\section*{Indium at an InGaAs/GaAs interface: response of two-layer exchange}

\subsection*{Question}

An InGaAs layer ends with an In fraction $x_0=$ 0.2 on the cation sites of its top layer. One monolayer of pure GaAs is placed on it at 750 K. In and Ga then exchange between the two topmost cation layers until these two layers are in equilibrium. Deeper layers are frozen. Moving one In atom from the subsurface to the surface, with one Ga atom going the other way, lowers the energy by $E_s$, an assumed 0.2 eV in the base case.

How do the surface fraction $x_s$ and the subsurface fraction $x_b$ respond when one condition is changed?
\begin{enumerate}
\item The temperature rises to 850 K.
\item The segregation energy falls to an assumed 0.15 eV.
\item The top InGaAs layer is full of In, $x_0=1$.
\item The segregation energy changes sign.
\item The arriving monolayer contains In.
\item More GaAs monolayers follow.
\end{enumerate}
Each change starts from the base case. The numbers belong to this model, since $E_s$ is assumed.

\subsection*{Equilibrium condition}

Premises:
\begin{itemize}
\item Both layers have the same number of cation sites, each filled by In or Ga.
\item In and Ga mix at random within each layer.
\item $E_s$ depends neither on composition nor on temperature.
\item The total $c=x_s+x_b$ is fixed during exchange, with $0<c<2$.
\end{itemize}
The new GaAs monolayer brings no In, so $c=x_0$ in the base case.

Up to a constant, the free energy per surface site is
\begin{equation}
f=-E_s x_s+k_BT\sum_{i=s,b}\left[x_i\ln x_i+(1-x_i)\ln(1-x_i)\right].
\label{free}
\end{equation}
With $dx_b=-dx_s$, the condition $df/dx_s=0$ gives
\begin{equation}
\frac{x_s(1-x_b)}{x_b(1-x_s)}=K,\qquad K=e^{E_s/k_BT}.
\label{mass}
\end{equation}
The second derivative of $f$ is $k_BT[1/x_s(1-x_s)+1/x_b(1-x_b)]>0$, so the stationary point is the minimum. For $K>1$ the odds $x/(1-x)$ are larger at the surface, hence $x_s>x_b$.

\subsection*{Quadratic and physical root}

Insert $x_b=c-x_s$ into (\ref{mass}):
\begin{equation}
K(c-x_s)(1-x_s)-x_s(1-c+x_s)=0.
\label{product}
\end{equation}
Expansion gives
\begin{equation}
(K-1)x_s^2-Bx_s+Kc=0,\qquad B=K(1+c)+1-c.
\label{quad}
\end{equation}

Call the left side $q(x_s)$. From (\ref{product}), $q(0)=Kc>0$ and $q(1)=c-2<0$. One root therefore lies between 0 and 1. For $K>1$ the parabola opens upward, so the other root exceeds 1, and the smaller root is physical.

The subsurface fraction is admissible too. Since $q(c)=-c<0$, the root obeys $x_s<c$. For $c>1$, $q(c-1)=K(2-c)>0$, so $x_s>c-1$ and $x_b<1$.

Multiplying the root formula above and below by the conjugate gives
\begin{equation}
x_s=\frac{2Kc}{B+\sqrt{D}},\qquad D=(1-c)^2(1+K)^2+4(2-c)Kc.
\label{root}
\end{equation}
Here $D=B^2-4(K-1)Kc$. Both terms of the rewritten $D$ are non-negative and their sum is positive. Form (\ref{root}) also holds at $K=1$, where it gives $x_s=c/2$.

For $c\to0$, $B$ and $\sqrt D$ both tend to $1+K$. The share of the In that sits at the surface becomes
\begin{equation}
\frac{x_s}{c}\to R=\frac{K}{1+K}.
\label{dilute}
\end{equation}

Base case: $K=$ 22.1, $x_s=$ 0.1895 and $x_b=$ 0.0105. The former top layer of the InGaAs has passed most of its In to the new monolayer.

\subsection*{Response coefficients}

Write $w_s=x_s(1-x_s)$ and $w_b=x_b(1-x_b)$. The logarithm of (\ref{mass}) has the differential
\begin{equation}
d\ln K=\frac{dx_s}{w_s}-\frac{dx_b}{w_b}.
\label{diff}
\end{equation}
At fixed $c$, $dx_b=-dx_s$. At fixed $K$, the left side is zero. Hence
\begin{equation}
\left(\frac{\partial x_s}{\partial\ln K}\right)_c=\frac{w_sw_b}{w_s+w_b},\qquad
\left(\frac{\partial x_s}{\partial c}\right)_K=\frac{w_s}{w_s+w_b}.
\label{response}
\end{equation}
Both are positive.

What the surface gains, the subsurface loses. The relative change of $x_b$ is therefore larger than that of $x_s$ by the factor $x_s/x_b$, which is 18.1 in the base case. A change of $K$ shows mainly in the buried fraction. Its logarithmic response is
\begin{equation}
g=-\left(\frac{\partial\ln x_b}{\partial\ln K}\right)_c=\frac{w_s(1-x_b)}{w_s+w_b},
\label{g}
\end{equation}
which lies between 0 and 1. The base value is $g=$ 0.927. Holding $g$ at this value gives an estimate for a finite change from $K$ to $K'$:
\begin{equation}
x_b'\approx x_b\left(\frac{K'}{K}\right)^{-g}.
\label{estimate}
\end{equation}

\subsection*{Change 1: higher temperature}

\textbf{Reasoning.} Segregation lowers the energy, while mixing between the layers raises the entropy. A higher temperature gives the entropy more weight. In moves down, $x_s$ falls and $x_b$ rises.

For the size, $d\ln K/dT=-E_s/k_BT^2$, so
\begin{equation}
\left(\frac{\partial x_s}{\partial T}\right)_c=-\frac{E_s}{k_BT^2}\,\frac{w_sw_b}{w_s+w_b}.
\label{temp}
\end{equation}
The linear estimate for a rise of 100 K is a loss of 0.0040 in $x_s$. Estimate (\ref{estimate}) gives $x_b\approx$ 0.0147.

\textbf{Calculation.} $K$ falls to 15.3. Equation (\ref{root}) gives $x_s=$ 0.1854 and $x_b=$ 0.0146. The surface fraction is multiplied by 0.978 and the buried fraction by 1.39.

\textbf{Inverse question.} Which temperature halves the base value of $x_b$? The sign is clear: a lower one. Estimate (\ref{estimate}) requires $\ln K'=\ln K+(\ln2)/g$, which gives 604 K. For the full answer, put the wanted fractions $x_b/2$ and $c-x_b/2$ into (\ref{mass}), read off $K'$, and use
\begin{equation}
T'=\frac{E_s}{k_B\ln K'}.
\label{inverse}
\end{equation}
The result is 606 K. No quadratic is needed, because both fractions are prescribed.

\subsection*{Change 2: smaller segregation energy}

\textbf{Reasoning.} A smaller energy gain holds less In at the surface. Again $x_s$ falls and $x_b$ rises. The change in $\ln K$ is $\Delta E_s/k_BT$, here −0.774. Estimate (\ref{estimate}) gives $x_b\approx$ 0.0215.

\textbf{Calculation.} $K$ becomes 10.2, with $x_s=$ 0.1790 and $x_b=$ 0.0210. The buried fraction is multiplied by 2.00.

\textbf{Compensation.} At fixed $c$ the composition depends on $E_s$ and $T$ through $E_s/T$ alone. Cooling to
\begin{equation}
T'=T\,\frac{E_s'}{E_s}
\label{compensate}
\end{equation}
restores the base composition. Here $T'=$ 562.5 K.

\subsection*{Change 3: a full In layer below the GaAs}

\textbf{Reasoning.} More In raises both fractions, but surface sites become scarce. The surface share $x_s/c$ must fall, so $x_b$ grows by a larger factor than $c$.

The case $c=1$ yields its size without the quadratic. Then $x_b=1-x_s$: the subsurface holds as many In atoms as the surface holds Ga atoms. The two odds in (\ref{mass}) are reciprocal, so the surface odds squared equal $K$:
\begin{equation}
\frac{x_s}{1-x_s}=\sqrt K,\qquad x_s=\frac{\sqrt K}{1+\sqrt K}\qquad(c=1).
\label{half}
\end{equation}

\textbf{Calculation.} In (\ref{root}), $c=1$ gives $B=2K$ and $\sqrt D=2\sqrt K$, which reproduces (\ref{half}). The values are $x_s=$ 0.8245 and $x_b=$ 0.1755. While $c$ grows by the factor 5, $x_b$ grows by the factor 16.7. The dilute share (\ref{dilute}) would have put 0.9567 at the surface.

The fall of the share follows for every $c$ from (\ref{response}):
\begin{equation}
\left(\frac{\partial(x_s/c)}{\partial c}\right)_K=-\frac{x_sx_b(x_s-x_b)}{c^2(w_s+w_b)}.
\label{share}
\end{equation}
It is negative for $K>1$. Thus $x_s/c<R$ at every finite $c$.

How do the two layers divide the In as the total $c$ grows? The plot shows $x_s$ and $x_b$ at 750 K and $E_s=$ 0.2 eV, together with the dilute rule $x_s=Rc$. The surface fraction stays close to the rule at small $c$ and then bends below it, while the subsurface fraction rises ever more steeply.

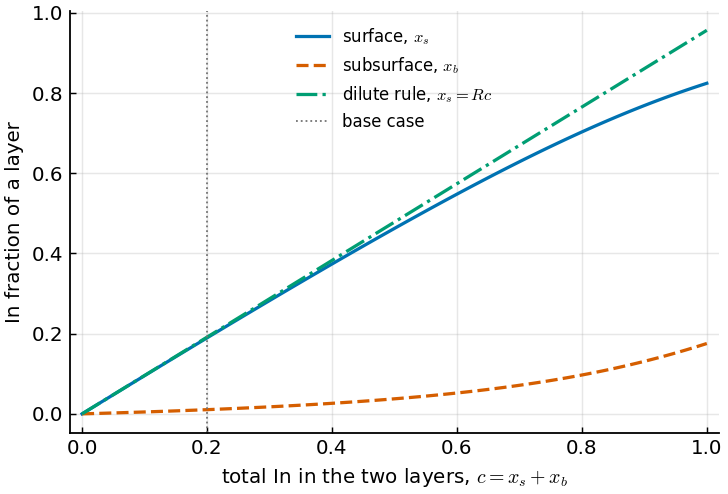

The loading also alters the response to temperature. With $c=1$, heating from 750 K to 850 K lowers $x_s$ by 0.0279, compared with 0.0041 in the base case.

\subsection*{Change 4: reversed segregation energy}

\textbf{Reasoning.} Let $E_s$ be an assumed $-$0.2 eV. The preferred layer is now the subsurface. Reversing the sign replaces $K$ by $1/K$, and (\ref{mass}) then keeps its form with the labels $s$ and $b$ exchanged. The two fractions swap:
\begin{equation}
x_s(1/K,c)=c-x_s(K,c).
\label{swap}
\end{equation}

\textbf{Calculation.} Equation (\ref{root}) with $1/K$ gives $x_s=$ 0.0105 and $x_b=$ 0.1895, the base values in reverse order.

The choice of root needs care here. For $K<1$ the parabola in (\ref{quad}) opens downward and $q(0)>0$, so one root is negative. The physical root is now the larger one. Form (\ref{root}) selects it without a change of sign.

\subsection*{Change 5: In in the arriving monolayer}

\textbf{Reasoning.} Let the monolayer arrive with an In fraction $x_f=$ 0.2 instead of zero. Then $c=x_0+x_f$ is larger and both fractions rise. By (\ref{response}), a share $w_s/(w_s+w_b)$ of each small addition to $c$ stays at the surface.

\textbf{Calculation.} After this one monolayer, $x_s=$ 0.3737 and $x_b=$ 0.0263.

If such monolayers keep arriving, $c$ in each step is the previous surface fraction plus $x_f$. In a steady state the surface fraction repeats, so each step must bury what it receives: $x_b=x_f$. Equation (\ref{mass}) then gives
\begin{equation}
x_s^*=\frac{Kx_f}{1+(K-1)x_f}.
\label{steady}
\end{equation}
The new surface fraction increases with the old one at a slope $w_s/(w_s+w_b)<1$. Each step therefore moves the surface closer to $x_s^*$ without crossing it. With the base $K$, $x_s^*=$ 0.8466. The surface fraction at the end of such a layer differs from the fraction $x_f$ that is being buried.

\subsection*{Change 6: more GaAs monolayers}

Pure GaAs monolayers follow one another. Each new pair reaches equilibrium before the next monolayer arrives, and then its lower layer freezes. Let $x_n$ be the surface fraction after $n$ monolayers and $y_n$ the fraction buried in step $n$. Conservation requires
\begin{equation}
x_n+y_n=x_{n-1}.
\label{step}
\end{equation}

\textbf{Reasoning.} Every step leaves some In behind, so $x_n$ falls. In the dilute limit each step keeps the share $R$:
\begin{equation}
x_n=R^nx_0,\qquad y_n=(1-R)R^{n-1}x_0.
\label{profile}
\end{equation}
The number of monolayers over which the profile falls by the factor $e$ is
\begin{equation}
n_e=-\frac1{\ln R}=\frac1{\ln(1+1/K)}.
\label{decay}
\end{equation}
Because $1/(K+1)<\ln(1+1/K)<1/K$, this number lies between $K$ and $K+1$. Heating lowers $K$ and shortens the tail.

\textbf{Calculation.} At 750 K, $n_e=$ 22.6 monolayers. At 850 K, $n_e=$ 15.8 monolayers. In this equilibrium model the hotter interface has the shorter In tail.

At finite loading, (\ref{share}) gives $x_n<Rx_{n-1}$, hence $x_n<R^nx_0$. Three steps of (\ref{root}) from the base case, each with $c=x_{n-1}$, give $x_3=$ 0.1705. The dilute rule gives 0.1751.

\subsection*{Summary}

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $K$ & $x_s$ & $x_b$ \\
\hline
Base case & 22.1 & 0.1895 & 0.0105 \\
Temperature 850 K & 15.3 & 0.1854 & 0.0146 \\
$E_s=$ 0.15 eV & 10.2 & 0.1790 & 0.0210 \\
Full In layer, $c=1$ & 22.1 & 0.8245 & 0.1755 \\
$E_s$ reversed & 0.0453 & 0.0105 & 0.1895 \\
First monolayer with $x_f=$ 0.2 & 22.1 & 0.3737 & 0.0263 \\
\hline
\end{tabular}
\end{center}

For $E_s>0$, heating and a smaller $E_s$ act through $K$ and shift In downward at fixed total. Added In acts through $c$: it raises both fractions and lowers the surface share.